PHONON POISEUILLE FLOW IN A BISMUTH PLATE

PROBLEM

A bismuth plate carries heat along its length at low temperature. It is modelled as an isotropic phonon gas; all answers are those of the model.

Axes: x along the heat flow, y across the thickness, z along the width. Walls at y = ±d/2. The flow is steady and independent of z, and its profile across y is the same at every x.

Given:
• thickness d = 1 mm
• mean temperature T = 3 K
• length L = 20 mm, with a temperature drop ΔT = 0.01 K along it
• width W = 10 mm, cut out of a plate that is unbounded in z

Assumed model parameters:
• one sound speed v = 1300 m/s for all three acoustic branches, with linear dispersion and no frequency cutoff
• mean free path for normal collisions Λ_N = 0.1 mm
• mean free path for resistive collisions Λ_R = 50 mm
• both paths independent of frequency and branch
• heat flux zero at the walls
• heat carried by phonons alone

Normal collisions conserve phonon energy and crystal momentum. Resistive collisions conserve energy but relax momentum.

Find:
(a) the bulk conductivity k and the length ℓ that governs the flux profile
(b) the effective conductivity k_eff of the plate
(c) the flux profile and the heat current P
(d) the share of the thermal drive that the walls balance
(e) the local exponent of k_eff in d, and the thickness at which k_eff = k/2
(f) the limit of k_eff as Λ_R → ∞ at fixed Λ_N

SOLUTION

1. Heat capacity

Phonon energy per volume, three branches of speed v:

U = 3 ∫₀^∞ ħω/(exp(ħω/k_BT) − 1) · ω²/(2π²v³) dω = π²(k_BT)⁴/(10ħ³v³)

Differentiate with respect to T:

C = dU/dT = (2π²/5) k_B (k_BT/ħv)³

Here k_BT/ħv = 3.02 × 10⁸ m⁻¹, so

C = 1500 J/(m³·K)

2. Equation for the heat flux

Let e(x, y, n) be the phonon energy per volume and solid angle, for travel along the unit vector n. Write τ_N = Λ_N/v and τ_R = Λ_R/v. The steady Boltzmann equation in the relaxation-time form is

v n_x ∂e/∂x + v n_y ∂e/∂y = −(e − e_d)/τ_N − (e − e_0)/τ_R

• e_0 = U/(4π): isotropic part.
• e_d = e_0 + 3q n_x/(4πv): drifting part, to first order in the flux.
• e_d carries the same flux q as e. With one speed v, flux is v² times momentum density, so normal collisions leave q unchanged.

Keep these angular terms and drop higher ones:

e = U/(4π) + 3q n_x/(4πv) + 15M n_x n_y/(4π)

U depends on x; q and M depend on y. M is the angular moment ∫ n_x n_y e dΩ. The two integrals needed are

∫ n_x² dΩ = 4π/3
∫ n_x² n_y² dΩ = 4π/15

Multiply the Boltzmann equation by v n_x and integrate over solid angle:

(v²/3) C dT/dx + v² dM/dy = −q/τ_R   (1)

Multiply it by n_x n_y instead. Both kinds of collision relax M, so their rates add:

(1/5) dq/dy = −M/τ, with 1/τ = 1/τ_N + 1/τ_R   (2)

Put M from (2) into (1) and multiply by τ_R:

q − ℓ² d²q/dy² = −k dT/dx   (3)

k = C v Λ_R/3
ℓ² = Λ Λ_R/5, with 1/Λ = 1/Λ_N + 1/Λ_R

Equation (3) is the Guyer-Krumhansl equation for this geometry. The derivatives of q run across the plate; the temperature gradient runs along it.

3. Part (a): k and ℓ

Combined mean free path:

Λ = 1/(1/0.1 mm + 1/50 mm) = 0.0998 mm

Bulk conductivity:

k = 1500 J/(m³·K) × 1300 m/s × 0.0500 m / 3
k = 3.26 × 10⁴ W/(m·K)

Profile length:

ℓ = √(0.0998 mm × 50 mm / 5) = 0.999 mm

4. Flux profile

Take C, k and ℓ as constants at the mean temperature. The left side of (3) then depends on y alone and the right side on x alone. Both equal a constant, kG, where

G = −dT/dx = ΔT/L = 0.01 K / 0.0200 m = 0.500 K/m

The general solution is

q(y) = kG + A cosh(y/ℓ) + B sinh(y/ℓ)

Equal values at the two walls give B = 0. Zero flux there gives A = −kG/cosh(d/2ℓ). Hence

q(y) = kG [1 − cosh(y/ℓ)/cosh(d/2ℓ)]   (4)

5. Part (b): effective conductivity

Define k_eff as the mean flux over the thickness, divided by G. The integral of cosh(y/ℓ) from −d/2 to d/2 is 2ℓ sinh(d/2ℓ). Therefore

k_eff = k [1 − (2ℓ/d) tanh(d/2ℓ)]   (5)

With X = d/(2ℓ), this is k_eff = k(1 − tanh X / X).

Numbers:

X = 1 mm / (2 × 0.999 mm) = 0.500
k_eff/k = 1 − tanh(0.500)/0.500 = 0.0759
k_eff = 0.0759 × 3.26 × 10⁴ W/(m·K) = 2470 W/(m·K)

Limit of a thin plate, d ≪ ℓ. For small X,

1 − tanh X / X = X²/3 − 2X⁴/15 + …

The first term gives

k_eff → k d²/(12ℓ²)   (6)

For the present plate, (6) yields 2720 W/(m·K). That is 10.0 % above the result of (5), so (5) is used below.

6. Part (c): profile and heat current

The drive is

kG = 3.26 × 10⁴ W/(m·K) × 0.500 K/m = 1.63 × 10⁴ W/m²

Expansion of (4) for d ≪ ℓ gives a parabola:

q(y) → kG (d²/4 − y²)/(2ℓ²)   (7)

This is the profile of viscous flow between parallel plates, which gives the regime its name.

Values in W/m²:

y | q from (4) | q from (7)
0 | 1850 | 2040
d/8 | 1730 | 1910
d/4 | 1390 | 1530
3d/8 | 817 | 892
d/2 | 0 | 0

Mean flux:

q̄ = k_eff G = 2470 W/(m·K) × 0.500 K/m = 1240 W/m²

The ratio of midplane flux to mean flux is 1.494. The parabola has the ratio 3/2.

Heat current through the cross-section Wd:

P = q̄ W d = 1240 W/m² × 0.0100 m × 0.00100 m
P = 12.4 mW

7. Part (d): what balances the drive

Average (3) over the thickness:

kG = q̄ − (ℓ²/d) [q′(d/2) − q′(−d/2)]

• q̄ is the part balanced by resistive collisions inside the plate.
• The second term is the part balanced by loss of phonon momentum at the walls.

From (4), q′(±d/2) = ∓(kG/ℓ) tanh(d/2ℓ). The wall share of the drive is therefore

wall share = (2ℓ/d) tanh(d/2ℓ) = tanh X / X = 92.4 %

The resistive share is k_eff/k = 7.59 %. The two add up to the whole drive.

8. Part (e): dependence on thickness

At fixed ℓ and k, X is proportional to d. The local exponent is

n = d(ln k_eff)/d(ln d) = (sinh 2X − 2X) / [2X cosh²X (1 − tanh X / X)]   (8)

Since sinh 2X > 2X and tanh X < X for X > 0, n is positive: k_eff rises steadily with d. As X → 0, (6) gives n → 2. Here

n = 1.82

The heat current at fixed width and gradient varies as k_eff d, so its exponent is n + 1 = 2.82.

For k_eff = k/2, (5) requires

tanh X = X/2

Because k_eff rises steadily with X, there is one positive root, X = 1.915. The thickness is

d = 2ℓX = 2 × 0.999 mm × 1.915 = 3.83 mm

The effective conductivity follows the thin-plate limit (6) at small d, then bends away from it and approaches the bulk k. Both (5) and (6) are plotted against thickness on logarithmic axes, with T = 3 K, Λ_N = 0.1 mm and Λ_R = 50 mm held fixed. The vertical line marks the thickness at which k_eff = k/2, which lies in the bend between the two regimes.

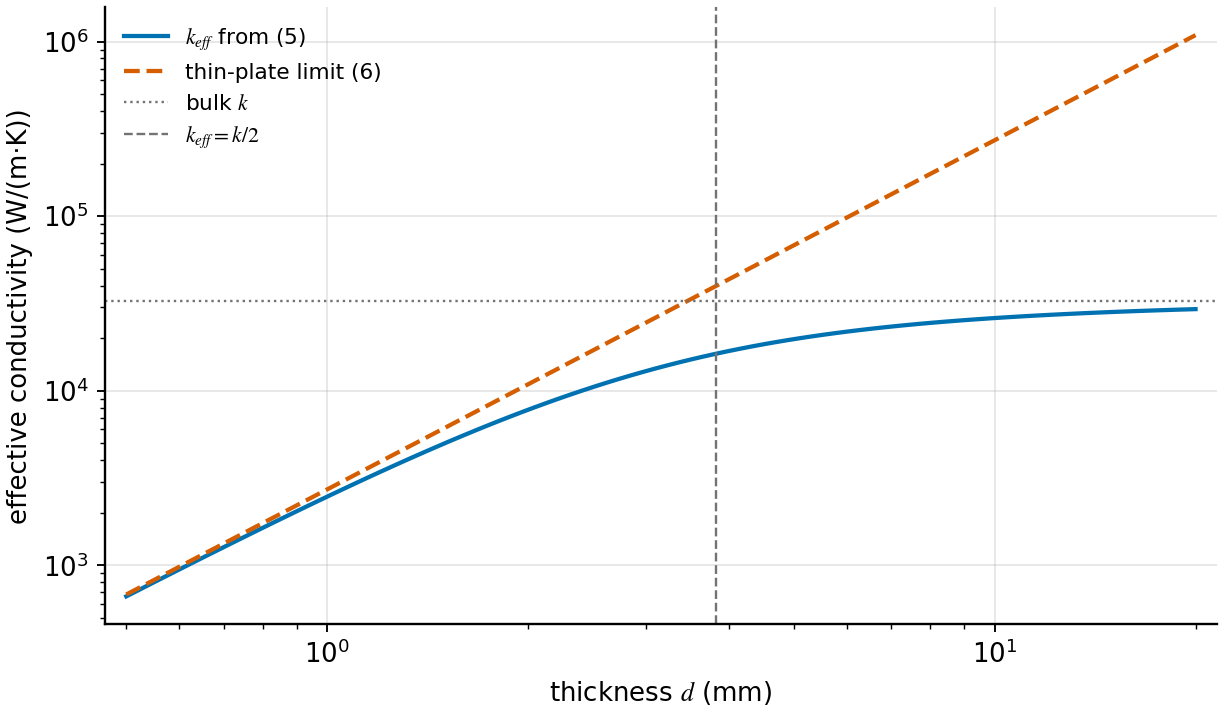

9. Part (f): no resistive collisions

Insert k = CvΛ_R/3 and ℓ² = ΛΛ_R/5 into (6):

k d²/(12ℓ²) = 5 C v d²/(36Λ)

As Λ_R → ∞ at fixed Λ_N, Λ → Λ_N and ℓ → ∞. The thin-plate limit then applies at any fixed d:

k_eff → 5 C v d²/(36Λ_N)   (9)

Numbers:

k_eff → 5 × 1500 J/(m³·K) × 1300 m/s × (0.00100 m)² / (36 × 1.00 × 10⁻⁴ m)
k_eff → 2710 W/(m·K)

The bulk k grows without bound in this limit, while the plate keeps a finite conductivity. The walls supply the resistance. In (9) a shorter Λ_N raises k_eff: frequent normal collisions slow the transfer of momentum to the walls.

ANSWERS

(a) k = 3.26 × 10⁴ W/(m·K), ℓ = 0.999 mm
(b) k_eff = 2470 W/(m·K)
(c) profile (4), P = 12.4 mW
(d) wall share 92.4 %
(e) n = 1.82; k_eff = k/2 at d = 3.83 mm
(f) k_eff → 2710 W/(m·K)

Premises behind these results: a single phonon speed, frequency-independent mean free paths, the angular terms kept in section 2, zero flux at the walls, and constant properties along the plate. The truncation in angle and the wall condition are taken for Λ_N ≪ d; here Λ_N/d = 0.100.